# Exact energy update for velocity-proportional electronic loss

## Problem

An ion crosses a solid in free flights between nuclear collisions. During a flight the target electrons exert a drag force proportional to its velocity. The ion begins a flight of length $L$ with kinetic energy $E_0$.

**(a)** Show that the energy obeys $dE/dx=-k\sqrt E$, and express $k$ through the drag coefficient.

**(b)** Find the energy $E_1$ at the end of the flight for every $L>0$. Confirm the result by solving the motion in time.

**(c)** Find the error of the simple update $\tilde E_1=E_0-kL\sqrt{E_0}$, and state the range of $L$ in which your expression holds.

**(d)** Compare the two updates over a chain of $N$ equal flights, and bound the accumulated error from both sides.

**(e)** Evaluate the results for H⁺ at 10 keV in a model of SiO₂, with steps of 2 nm.

## Premises and conventions

**P1. Kinematics.** The ion is a classical, non-relativistic particle of constant mass $M$. Its velocity $\mathbf v$, speed $v$ and kinetic energy $E=\tfrac12Mv^2$ are taken in the rest frame of the target.

**P2. Free flight.** Nuclear collisions are instantaneous and take place at the ends of the flights. The length $L>0$ is fixed before the flight begins, and $E_0>0$ is the energy just after the preceding collision. The coordinate $x$ is the path length from the start of the flight.

**P3. Electronic drag.** Between collisions the total force on the ion is $-\gamma\mathbf v$. The coefficient $\gamma>0$ is independent of position, direction and speed, down to $v=0$. The force acts continuously and has no fluctuating part.

**P4. Chains of flights.** Where several flights are joined, the collisions between them are taken to transfer no energy. Distances along a chain are path lengths.

A square root denotes the non-negative root. The stopping power is $S=-dE/dx$ and the loss in a flight is $\Delta E=E_0-E_1$, so both are positive for a moving ion. A tilde marks a quantity obtained with the simple update. An update is called exact if it follows from P1–P3 with no further approximation.

## Solution to (a): the loss law

**Step 1. Equation of motion.** By P1 and P3, Newton's second law reads $M\,d\mathbf v/dt=-\gamma\mathbf v$. The acceleration has no component perpendicular to the velocity, so the direction of motion does not change and the flight is straight. The component along the motion gives

$$M\frac{dv}{dt}=-\gamma v. \tag{1}$$

**Step 2. From time to path length.** Differentiating $E=\tfrac12Mv^2$ and using (1) gives

$$\frac{dE}{dt}=Mv\frac{dv}{dt}=-\gamma v^2.$$

While $v>0$, the path length increases strictly with time, since $dx/dt=v$. It can therefore serve as the independent variable, and the chain rule gives $dE/dx=(dE/dt)/v=-\gamma v$. Inserting $v=\sqrt{2E/M}$ yields

$$\boxed{\frac{dE}{dx}=-k\sqrt E,\qquad k=\gamma\sqrt{\frac2M}.} \tag{2}$$

The constant $k$ is positive and has the dimension of the square root of energy divided by length. The stopping power at the start of the flight is $S_0=k\sqrt{E_0}$, so one value of the stopping power at a known energy fixes $k$.

## Solution to (b): the exact update

**Step 3. Change of variable.** Put $u=\sqrt E$. While $E>0$, the function $u(x)$ is differentiable and $dE/dx=2u\,du/dx$. Equation (2) becomes $2u\,du/dx=-ku$. Division by $2u$ is allowed because $u>0$, and gives

$$\frac{du}{dx}=-\frac k2. \tag{3}$$

The right side is constant by P3. Integration from the start of the flight, where $u=\sqrt{E_0}$, gives

$$\sqrt{E(x)}=\sqrt{E_0}-\frac{kx}{2}. \tag{4}$$

Any positive solution of (2) satisfies (3), and (3) has one solution for a given initial value. Hence (4) is the unique solution for as long as the energy is positive.

**Step 4. Range of validity and squaring.** The right side of (4) is positive for $x<R$, where

$$R=\frac{2\sqrt{E_0}}{k}=\frac{2E_0}{S_0}. \tag{5}$$

We call $R$ the stopping path: it is the path over which the drag alone removes the energy $E_0$. For $L<R$ we may set $x=L$ in (4) and square both sides:

$$\boxed{E_1=\left(\sqrt{E_0}-\frac{kL}{2}\right)^2,\qquad L<\frac{2\sqrt{E_0}}{k}.} \tag{6}$$

No expansion in $L$ was made, so (6) is exact throughout this range.

**Step 5. Flights with $L\ge R$.** As $x$ approaches $R$, the energy tends to zero, and the speed and the force vanish with it. An ion at rest remains at rest under P3. The ion therefore does not pass $x=R$, and a flight with $L\ge R$ is not completed. The whole of $E_0$ goes to the electrons, and the update must return zero.

The square in (6) does not do this for $L>R$. There the bracket is negative, and the derivative of the square with respect to $L$ is

$$-k\left(\sqrt{E_0}-\frac{kL}{2}\right)=+k\left|\sqrt{E_0}-\frac{kL}{2}\right|.$$

This has the sign opposite to that required by (2), so the rising branch of the parabola is not a solution. At $L=2R$ it would return the full initial energy. The sign of the bracket must be tested before squaring, which gives the update for every $L>0$:

$$E_1=\left[\max\left(0,\ \sqrt{E_0}-\frac{kL}{2}\right)\right]^2. \tag{7}$$

The path that belongs to this update is $\min(L,R)$.

**Step 6. Confirmation in time.** Define $\tau=M/\gamma$, which by (2) equals $\sqrt{2M}/k$, and let $v_0=\sqrt{2E_0/M}$. Solving (1) and integrating the speed once gives

$$v(t)=v_0e^{-t/\tau},\qquad x(t)=v_0\tau\left(1-e^{-t/\tau}\right). \tag{8}$$

The limiting path is

$$v_0\tau=\sqrt{\frac{2E_0}{M}}\,\frac{\sqrt{2M}}{k}=\frac{2\sqrt{E_0}}{k}=R,$$

in agreement with (5). Eliminating the exponential between the two parts of (8) gives $v=v_0(1-x/R)$. At $x=L$ the kinetic energy is therefore $E_0(1-L/R)^2$, which is (6) because $\sqrt{E_0}/R=k/2$. Solving $x(t)=L$ for the time gives the duration of the flight,

$$t_L=-\tau\ln\left(1-\frac LR\right). \tag{9}$$

This is finite for $L<R$ and diverges as $L\to R$. The ion approaches the end of its stopping path asymptotically in time, which confirms Step 5.

## Solution to (c): the error of one simple step

**Step 7. Subtraction.** The simple update holds the stopping power at its initial value $S_0$ over the whole flight, so it assigns the loss $\Delta\tilde E=S_0L=kL\sqrt{E_0}$. Expanding the square in (6) gives

$$E_1=E_0-kL\sqrt{E_0}+\frac{k^2L^2}{4}.$$

The first two terms are $\tilde E_1$. For two updates that start from the same energy, and for $L<R$, it follows that

$$\boxed{\Delta\tilde E-\Delta E=E_1-\tilde E_1=\frac{k^2L^2}{4}\equiv\delta.} \tag{10}$$

Since $\delta>0$, the simple update overestimates the loss and leaves the ion with too little energy. The excess is independent of $E_0$, and halving the step divides it by four.

**Step 8. Origin of the excess.** Multiplying (4) by $k$ shows that the stopping power falls linearly along the flight:

$$S(x)=S_0-\frac{k^2x}{2}. \tag{11}$$

The excess loss is the integral of the amount by which the frozen value $S_0$ exceeds $S(x)$:

$$\int_0^L\left[S_0-S(x)\right]dx=\int_0^L\frac{k^2x}{2}\,dx=\frac{k^2L^2}{4}.$$

This reproduces (10). Equation (11) also gives $d^2E/dx^2=k^2/2$, a constant, so all higher derivatives vanish. The Taylor series of $E(x)$ ends at the quadratic term, and this is why (10) has no remainder.

The integral of a linear function equals the length of the interval times the value at its midpoint, or times the mean of its end values. The exact loss can therefore be written as

$$\Delta E=kL\left(\sqrt{E_0}-\frac{kL}{4}\right)=L\,S(L/2)=L\,\frac{S_0+S(L)}{2}. \tag{12}$$

Thus a loss of the form "stopping power times length" is exact when the stopping power is taken at half the path.

**Step 9. Relative error.** Introduce the fraction of the stopping path used by the flight,

$$\lambda=\frac LR=\frac{kL}{2\sqrt{E_0}}.$$

In terms of $\lambda$ the two updates and their difference are

$$E_1=E_0(1-\lambda)^2,\qquad \tilde E_1=E_0(1-2\lambda),\qquad \delta=E_0\lambda^2. \tag{13}$$

The exact loss is $\Delta E=E_0\lambda(2-\lambda)$, so the relative error of the loss is

$$\frac{\delta}{\Delta E}=\frac{\lambda}{2-\lambda},\qquad 0<\lambda<1. \tag{14}$$

This increases with $\lambda$. At fixed step length the relative error therefore grows as the ion slows down, although the absolute error stays the same.

For a tolerance $\eta$ with $0<\eta<1$, the condition $\delta/\Delta E\le\eta$ is equivalent to $\lambda\le\eta(2-\lambda)$, that is, to $\lambda\le2\eta/(1+\eta)$. Inserting the definition of $\lambda$ and solving for the starting energy gives

$$E_0\ge E_\eta=\left[\frac{kL(1+\eta)}{4\eta}\right]^2. \tag{15}$$

**Step 10. The three ranges of step length.** Equations (7) and (13) separate three cases.

1. For $0<\lambda\le\tfrac12$, or $E_0\ge4\delta$, both updates give non-negative energies. They differ by $\delta$.
2. For $\tfrac12<\lambda<1$, or $\delta<E_0<4\delta$, the simple update gives a negative energy, while the ion in fact completes the flight with $0<E_1<E_0/4$. Equation (10) still holds for the negative value. If that value is replaced by zero, the excess loss becomes $E_0(1-\lambda)^2$, which is less than $\delta$ because $1-\lambda<\lambda$.
3. For $\lambda\ge1$, or $E_0\le\delta$, the exact loss is $E_0$. The simple update, left negative, overestimates it by $E_0(2\lambda-1)=\delta-E_0(\lambda-1)^2$. This equals $\delta$ at $\lambda=1$ and is smaller beyond, so (10) does not extend to $L>R$.

The plot below shows the final energy against the flight length for $E_0$ = 10 keV and an assumed $S_0$ = 80 eV/nm, for which $R$ = 250 nm; the marks at $R/2$ and $R$ separate the three ranges. The simple update is the tangent to the exact curve at $L=0$ and turns negative beyond $R/2$, where the ion still has a quarter of its energy. The exact update reaches zero at $R$ and stays there, whereas the square in (6), taken without the sign test, rises again.

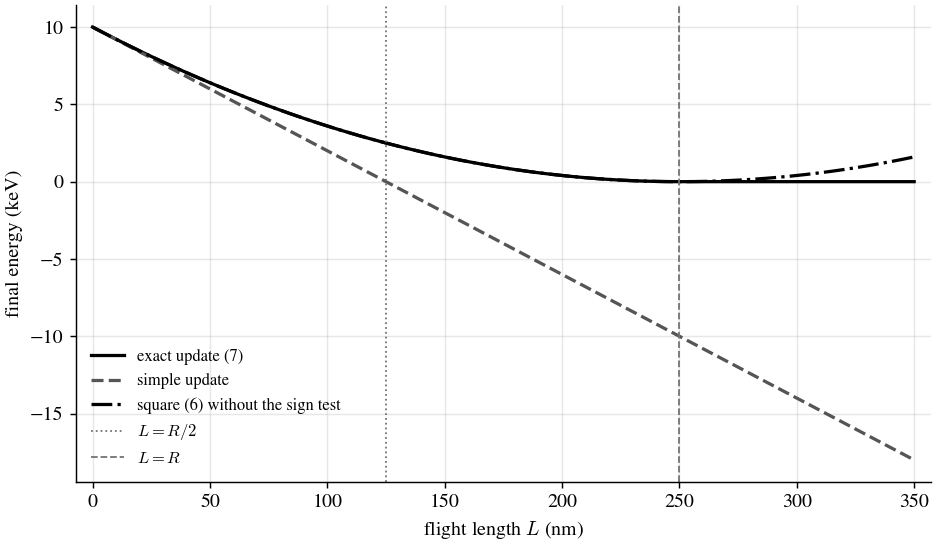

## Solution to (d): a chain of flights

**Step 11. The exact update composes.** Take two successive flights of lengths $L_1$ and $L_2$ with $L_1+L_2<R$. By P4 the second starts with the energy at which the first ends. Applying (4) twice gives

$$\sqrt{E_2}=\left(\sqrt{E_0}-\frac{kL_1}{2}\right)-\frac{kL_2}{2}=\sqrt{E_0}-\frac{k(L_1+L_2)}{2}.$$

Two flights thus give the same energy as one flight of the combined length. By induction, the result of the exact update is independent of how a given path is divided.

For $N$ equal flights with $NL<R$, put $h=kL/2$, so that $\delta=h^2$. Let $E_n$ and $\tilde E_n$ be the energies after $n$ exact and $n$ simple steps from the common start $\tilde E_0=E_0$. Write

$$u_n=\sqrt{E_n}=\sqrt{E_0}-nh,\qquad w_n=\sqrt{\tilde E_n}.$$

The two chains obey

$$E_{n+1}=E_n-2hu_n+h^2,\qquad \tilde E_{n+1}=\tilde E_n-2hw_n. \tag{16}$$

We suppose that $\tilde E_n>0$ for all $n\le N$; Step 13 gives a sufficient condition for this. The accumulated error is $d_n=E_n-\tilde E_n$, with $d_0=0$.

**Step 12. Sign of the accumulated error.** Since $\tilde E_{n+1}=w_n(w_n-2h)$ is positive, $w_n>2h$ for $n<N$. Completing the square in the second recurrence of (16) gives

$$w_{n+1}^2=(w_n-h)^2-h^2. \tag{17}$$

Hence $w_{n+1}<w_n-h$, whereas $u_{n+1}=u_n-h$. Starting from $w_0=u_0$, induction gives $w_n<u_n$ for $1\le n\le N$. The simple chain lies below the exact one after every step, and $d_n>0$ for these $n$.

**Step 13. Upper bound.** Subtracting the recurrences (16) gives

$$d_{n+1}=d_n-2h(u_n-w_n)+\delta. \tag{18}$$

The last term is the new error of the step. The middle term reduces the error, because the simple chain starts the step at a lower energy and so with a lower stopping power. From $d_n=(u_n-w_n)(u_n+w_n)$ and $w_n\le u_n$ we have $u_n-w_n\ge d_n/(2u_n)$. Therefore

$$d_{n+1}\le d_n\left(1-\frac{h}{u_n}\right)+\delta=d_n\,\frac{u_{n+1}}{u_n}+\delta.$$

Division by $u_{n+1}>0$ gives $d_{n+1}/u_{n+1}-d_n/u_n\le\delta/u_{n+1}$. On summing from $n=0$ to $N-1$ the left side telescopes, and

$$d_N\le B_N\equiv\delta\,u_N\sum_{m=1}^N\frac1{u_m}=\delta\,(\nu-N)\sum_{m=1}^N\frac1{\nu-m}. \tag{19}$$

The last form uses $\nu=R/L$, for which $u_m=h(\nu-m)$. Each ratio $u_N/u_m$ with $m<N$ is less than one. Hence $B_1=\delta$, and $B_N<N\delta$ for $N\ge2$: the accumulated error is smaller than the sum of $N$ single-step errors.

The bound on $d_{n+1}$ requires positive simple energies up to index $n$ and no further. It then gives $\tilde E_{n+1}\ge E_{n+1}-(n+1)\delta\ge E_N-N\delta$. By induction, the condition $N\delta<E_N$ is sufficient for the positivity supposed in Step 11.

**Step 14. Lower bound.** Let $g_n=u_n-w_n$. Equation (17) factorises as

$$(w_n-h-w_{n+1})(w_n-h+w_{n+1})=h^2.$$

The first factor equals $g_{n+1}-g_n$. The second is positive and at most $2u_{n+1}$, because Step 12 gives both $w_n-h\le u_{n+1}$ and $w_{n+1}\le u_{n+1}$. Thus $g_{n+1}-g_n\ge\delta/(2u_{n+1})$. Summing from $g_0=0$ gives

$$g_N\ge\frac\delta2\sum_{m=1}^N\frac1{u_m}=\frac{B_N}{2u_N}.$$

Now $d_N=u_N^2-(u_N-g_N)^2=g_N(2u_N-g_N)$. This expression increases with $g_N$ on the interval from $0$ to $u_N$, which contains both $g_N$ and its lower bound. Replacing $g_N$ by that bound, and combining the result with (19), gives

$$\boxed{B_N-\frac{B_N^2}{4E_N}\le d_N\le B_N.} \tag{20}$$

**Step 15. Short steps over a fixed path.** Hold the total path $X=NL<R$ fixed and let $L\to0$. By Step 11, $E_N=E(X)$ does not change. The product $N\delta=k^2XL/4$ tends to zero, so the positivity condition of Step 13 is met for sufficiently short steps. The sum in (19) becomes a Riemann sum of a continuous function:

$$\frac{B_N}{L}=\frac{k^2u_N}{4}\sum_{m=1}^N\frac{L}{u_m}\ \longrightarrow\ \frac{k^2\sqrt{E(X)}}{4}\int_0^X\frac{dx}{\sqrt{E_0}-kx/2}.$$

The integral equals $(2/k)\ln[R/(R-X)]$. Thus $B_N$ is of order $L$, and the gap between the two bounds in (20) is of order $L^2$. Both bounds, divided by $L$, have the same limit. With $S(X)=k\sqrt{E(X)}$ this gives

$$\lim_{L\to0}\frac{d_N}{L}=\frac{S(X)}{2}\ln\frac{R}{R-X}. \tag{21}$$

The error of the simple update is of second order in $L$ for one flight and of first order over a fixed path.

## Solution to (e): numerical illustration

**Data.** The ion is H⁺, with $M$ equal to the proton mass and $E_0$ = 10 keV. The step is $L$ = 2 nm. The target is a uniform model oxide that stands for SiO₂ and obeys P1–P4. Its stopping power at the starting energy is an assumed parameter, $S_0$ = 80 eV/nm, and all the results below are those of this model.

**Constants.** With $\sqrt{E_0}$ = 100.0 $\mathrm{eV}^{1/2}$, the loss coefficient is $k=S_0/\sqrt{E_0}$ = 0.800 $\mathrm{eV}^{1/2}/\mathrm{nm}$. Equation (5) gives the stopping path $R$ = 250 nm. The first flight has $\lambda$ = 0.00800, which lies in the first range of Step 10. Each flight lowers $\sqrt E$ by $h=kL/2$ = 0.800 $\mathrm{eV}^{1/2}$.

**First flight.** Equation (6) and the simple update give the following values.

| Update | Final energy (eV) | Loss (eV) |
|---|---|---|
| Exact | 9840.64 | 159.36 |
| Simple | 9840.00 | 160.00 |

The losses differ by 0.64 eV, and (10) gives $\delta=k^2L^2/4$ = 0.64 eV, in agreement. By (14) the excess is 0.402 % of the exact loss. As a check on (12), the stopping power at half the path is 79.68 eV/nm, and its product with $L$ is 159.36 eV.

The initial speed is $v_0$ = 1.38 × 10⁶ m/s and the decay time is $\tau$ = 1.81 × 10⁻¹³ s. By (9) the flight lasts 1.45 × 10⁻¹⁵ s. The speed given by (8) at that time corresponds to 9840.64 eV, the exact entry in the table.

**Thresholds for this step length.** For a tolerance of 1 %, equation (15) gives $E_\eta$ = 1.63 keV. A flight that starts below this energy has a larger relative error than the tolerance. By Step 10, the simple update turns negative for starting energies below $4\delta$ = 2.56 eV, and the ion fails to complete the flight for starting energies at or below 0.64 eV.

**Chain of flights.** Take $N$ = 10 flights, a path of $X$ = 20 nm. Then $X<R$ and $N\delta<E_N$, so (20) applies. In the table, $\tilde E_n$ comes from iterating (16) and $B_n$ from (19). All energies are in eV.

| $n$ | $E_n$ | $\tilde E_n$ | $B_n-B_n^2/(4E_n)$ | $d_n$ | $B_n$ | $n\delta$ |
|---|---|---|---|---|---|---|
| 1 | 9840.64 | 9840.00 | 0.63999 | 0.64000 | 0.64000 | 0.64 |
| 2 | 9682.56 | 9681.29 | 1.27480 | 1.27484 | 1.27484 | 1.28 |
| 5 | 9216.00 | 9212.85 | 3.14770 | 3.14796 | 3.14796 | 3.20 |
| 10 | 8464.00 | 8457.84 | 6.16144 | 6.16253 | 6.16256 | 6.40 |

In each row the accumulated error satisfies (20), and from the second row on it is below $n\delta$. The limit (21), multiplied by $L$, gives 6.14 eV for the whole path, within one per cent of the iterated value.

After 20 nm of path in the model oxide, the exact update leaves the proton with 8464.00 eV. The simple update, which overestimates the loss by 0.64 eV in any one of these steps taken from a common starting energy, ends 6.16 eV lower.